# Removing implant interstitials with a built-in vacancy excess

A film contains free interstitials at concentration $I(t)$ and free vacancies at concentration $V(t)$. The following premises hold throughout:

- Both concentrations start uniform, and the film faces neither absorb nor emit defects. The concentrations then stay uniform, and no diffusion term enters the balances.
- An interstitial and a vacancy annihilate as a pair at the rate $kIV$ per unit volume. The coefficient $k$ is constant, which implies a constant temperature.
- Thermal pair generation, clustering and trapping at dopants are left out.

The balances are

$$\frac{dI}{dt}=-kIV,\qquad \frac{dV}{dt}=-kIV,$$

with initial values $I(0)=I_0>0$ and $V(0)=V_0>I_0$. The vacancy excess is $\Delta=V_0-I_0>0$.

## Problem 1: Which defect survives?

Show that the difference $V-I$ is conserved. Reduce the two balances to one equation for $I$, and find the final state without solving that equation.

**Solution.** Subtracting the first balance from the second gives

$$\frac{d(V-I)}{dt}=0\quad\Rightarrow\quad V(t)=I(t)+\Delta .$$

Each event removes one defect of each kind, so the difference keeps its initial value. Inserting $V$ into the first balance gives

$$\frac{dI}{dt}=-kI(I+\Delta).$$

Dividing the first balance by $I$ and integrating gives $I(t)=I_0\exp\left(-k\int_0^t V\,dt'\right)$, so $I$ stays positive. It follows that $V=I+\Delta>\Delta$ at every time. With this lower limit in the exponent,

$$0<I(t)\le I_0e^{-k\Delta t}.$$

The upper bound tends to zero. The interstitials therefore vanish, and the vacancy concentration tends to $\Delta$.

## Problem 2: The full time course

Solve the equation of Problem 1 for $I(t)$, and state $V(t)$ as well.

**Solution.** Separate the variables and integrate from the current value $I$ up to the initial value $I_0$:

$$\int_{I}^{I_0}\frac{ds}{s(s+\Delta)}=kt.$$

The partial fractions are

$$\frac{1}{s(s+\Delta)}=\frac{1}{\Delta}\left(\frac1s-\frac1{s+\Delta}\right).$$

With $I_0+\Delta=V_0$, the integral becomes

$$\frac1\Delta\ln\left(\frac{I_0}{V_0}\,\frac{I+\Delta}{I}\right)=kt .$$

Since $I+\Delta=V$, this says that the ratio of vacancies to interstitials grows exponentially:

$$\frac{V}{I}=\frac{V_0}{I_0}\,e^{k\Delta t}.$$

Writing the left side as $1+\Delta/I$ and solving for $I$ gives

$$\boxed{I(t)=\frac{\Delta I_0}{V_0e^{k\Delta t}-I_0}},\qquad V(t)=\frac{\Delta V_0e^{k\Delta t}}{V_0e^{k\Delta t}-I_0}.$$

At $t=0$ the denominator is $V_0-I_0=\Delta$, which returns $I_0$ and $V_0$. For $t>0$ the denominator is larger than $\Delta$, so both expressions stay finite and positive.

## Problem 3: The final exponential

Find the momentary decay rate of the interstitials, its final value and the amplitude of the final exponential. How long does it take until that exponential differs from $I(t)$ by a chosen fraction $\delta$ of $I(t)$?

**Solution.** The momentary decay rate follows from the first balance:

$$\lambda(t)=-\frac{d\ln I}{dt}=kV(t).$$

It starts at $kV_0$ and falls to $k\Delta$, because $V$ falls from $V_0$ to $\Delta$. The final rate is set by the vacancies left over after pairing, not by the vacancies first present.

For the amplitude, drop $I_0$ against the growing term in the denominator:

$$I_{\rm late}(t)=\frac{\Delta I_0}{V_0}\,e^{-k\Delta t}.$$

The relative difference between the two expressions is

$$\frac{I-I_{\rm late}}{I}=\frac{I_0}{V_0}\,e^{-k\Delta t}.$$

It is positive, so the final exponential lies below the full solution at every finite time. Setting the difference equal to $\delta$, with $0<\delta<I_0/V_0$, gives

$$t_\delta=\frac{1}{k\Delta}\ln\frac{I_0}{\delta V_0}.$$

A straight-line fit of $\ln I$ at times well beyond $t_\delta$ with small $\delta$ thus yields $k\Delta$. A fit at the start yields $kV_0$.

## Problem 4: Time to a residual fraction

How long does it take until the interstitial concentration has fallen to $\varphi I_0$, with $0<\varphi<1$? Compare this with a balanced film, in which $V_0=I_0$.

**Solution.** Setting $I=\varphi I_0$ in the result of Problem 2 gives $V_0e^{k\Delta t}-I_0=\Delta/\varphi$. Hence

$$t_\varphi=\frac{1}{k\Delta}\ln\frac{\Delta+\varphi I_0}{\varphi V_0}.$$

For the balanced film, let $\Delta\to0$ at fixed $I_0$ and $t$. With $V_0=I_0+\Delta$ and $e^{k\Delta t}=1+k\Delta t+O(\Delta^2)$, the denominator becomes

$$V_0e^{k\Delta t}-I_0=\Delta(1+kI_0t)+O(\Delta^2).$$

The factor $\Delta$ cancels, which leaves

$$I_{\rm bal}(t)=\frac{I_0}{1+kI_0t},\qquad t_{\varphi,\rm bal}=\frac{1}{kI_0}\left(\frac1\varphi-1\right).$$

As $\varphi\to0$, the time grows as $\ln(1/\varphi)$ with a vacancy excess and as $1/\varphi$ without one. In the balanced film the interstitials run out of partners as they disappear. The excess keeps at least the concentration $\Delta$ of partners available.

## Problem 5: What the boron feels

Assume that the boron diffusivity is proportional to the interstitial concentration, $D_{\rm B}=D_{\rm r}I/I_{\rm r}$, where $D_{\rm r}$ is its value at a reference concentration $I_{\rm r}$. Find the root-mean-square displacement $\ell$ of a boron atom along one direction in the film plane. The film is taken as unbounded in that plane.

**Solution.** For a diffusivity that depends on time but not on position, the mean-square displacement along one direction is

$$\ell^2=2\int_0^t D_{\rm B}\,dt'=\frac{2D_{\rm r}}{I_{\rm r}}X(t),\qquad X(t)=\int_0^t I\,dt'.$$

The exposure $X$ follows from the vacancy balance. Dividing that balance by $V$ gives $d\ln V/dt=-kI$, so

$$X(t)=\frac1k\ln\frac{V_0}{V(t)}.$$

With $V\to\Delta$, the exposure over the whole anneal is finite:

$$X_\infty=\frac1k\ln\frac{V_0}{\Delta},\qquad \ell_\infty=\sqrt{\frac{2D_{\rm r}}{kI_{\rm r}}\ln\frac{V_0}{\Delta}}.$$

In terms of the ratio $\rho=V_0/I_0$, the logarithm is $\ln[\rho/(\rho-1)]$. Raising both initial concentrations by the same factor shortens the decay by that factor but leaves $X_\infty$ unchanged. A larger ratio $\rho$ lowers $X_\infty$.

In the balanced film, $V=I$ and

$$X_{\rm bal}(t)=\frac1k\ln(1+kI_0t),$$

which grows without bound. The vacancy excess turns an unbounded exposure into a bounded one.

## Problem 6: A silicon-on-insulator film with twice as many vacancies

A model silicon-on-insulator film is 100 nm thick and receives a boron dose of 10¹³ cm$^{-2}$. A preceding vacancy-producing implant has been set so that $V_0=2I_0$. Find the final decay rate, the time to the residual fraction $\varphi$ = 0.001, the remaining vacancies and the boron displacement.

The model uses these assumed parameters:

- free interstitials per boron ion: 1, spread uniformly through the film before recombination starts
- recombination coefficient: $k$ = 4 × 10⁻¹⁷ cm$^3$ s$^{-1}$
- boron diffusivity: $D_{\rm r}$ = 10⁻¹⁷ cm$^2$ s$^{-1}$ at $I_{\rm r}$ = 10¹² cm$^{-3}$

The top surface and the buried oxide are taken as faces that neither absorb nor emit defects.

**Solution.**

*Concentrations.* Dividing the number of interstitials per area by the thickness gives $I_0$ = 1.00 × 10¹⁸ cm$^{-3}$. The vacancies start at $V_0$ = 2.00 × 10¹⁸ cm$^{-3}$. The ratio of two makes the excess equal to the initial interstitial concentration, $\Delta=I_0$, and the general result becomes

$$I(t)=\frac{I_0}{2e^{kI_0t}-1}.$$

*Rates.* The decay rate starts at $kV_0$ = 80 s$^{-1}$ and ends at $k\Delta$ = 40 s$^{-1}$, half the initial value. The final time constant is $1/(k\Delta)$ = 25 ms.

The table lists the course in units of this time constant. The last column is the relative difference from Problem 3.

| $k\Delta t$ | $I/I_0$ | $I_{\rm late}/I_0$ | $V/I_0$ | $(I-I_{\rm late})/I$ |
|---|---|---|---|---|
| 1 | 0.225 | 0.184 | 1.23 | 0.184 |
| 2 | 0.0726 | 0.0677 | 1.07 | 0.0677 |
| 4 | 0.00924 | 0.00916 | 1.01 | 0.00916 |

The final exponential comes within the fraction $\delta$ = 0.01 of the full solution after $t_\delta$ = 97.8 ms.

*Time to the residual fraction.* With $\Delta=I_0$ and $V_0=2I_0$, Problem 4 gives

$$t_\varphi=\frac{1}{kI_0}\ln\frac{1+\varphi}{2\varphi},$$

which is 155 ms. A balanced film with the same $I_0$ and $k$ needs 25.0 s, longer by a factor of 161.

How does the vacancy excess change the course of the interstitial removal? The plot shows $I/I_0$ on a logarithmic scale against time for $V_0=2I_0$, with its final exponential, and for the balanced film, all at $I_0$ = 1.00 × 10¹⁸ cm$^{-3}$ and $k$ = 4 × 10⁻¹⁷ cm$^3$ s$^{-1}$. With the excess, the curve merges into the straight line of the final exponential and crosses the marked fraction $\varphi$, while the balanced curve flattens and stays far above it over the time shown.

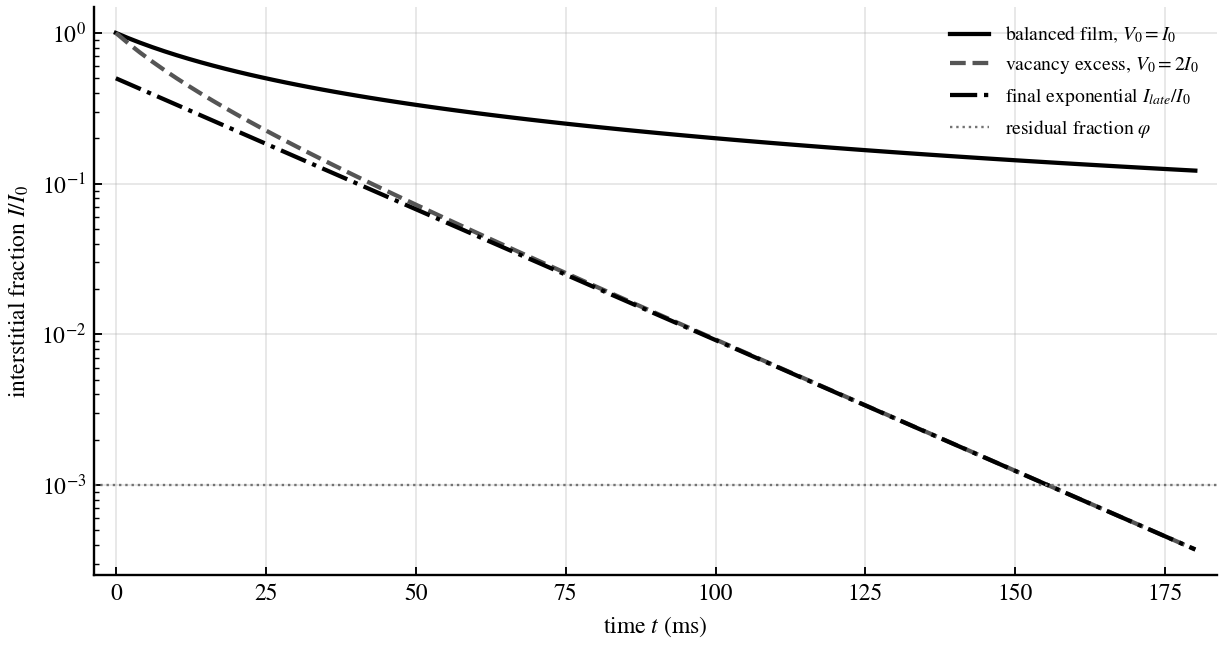

*Remaining vacancies.* The concentration tends to $\Delta$ = 1.00 × 10¹⁸ cm$^{-3}$, or 1.00 × 10¹³ cm$^{-2}$ per film area. Half of the initial vacancies are consumed and half remain.

*Boron displacement.* The exposure over the whole anneal is $X_\infty=(\ln2)/k$ = 1.73 × 10¹⁶ s cm$^{-3}$. It gives $\ell_\infty$ = 5.89 nm along one in-plane direction. In the balanced film, the exposure up to its own time $t_{\varphi,\rm bal}$ is $\ln(1/\varphi)/k$, and the displacement is 18.6 nm.

For this model film, the vacancy excess both shortens the removal of the interstitials and limits the boron displacement. At the fixed ratio $V_0/I_0=2$, a change of boron dose alters the time scale $1/(kI_0)$ but not $\ell_\infty$.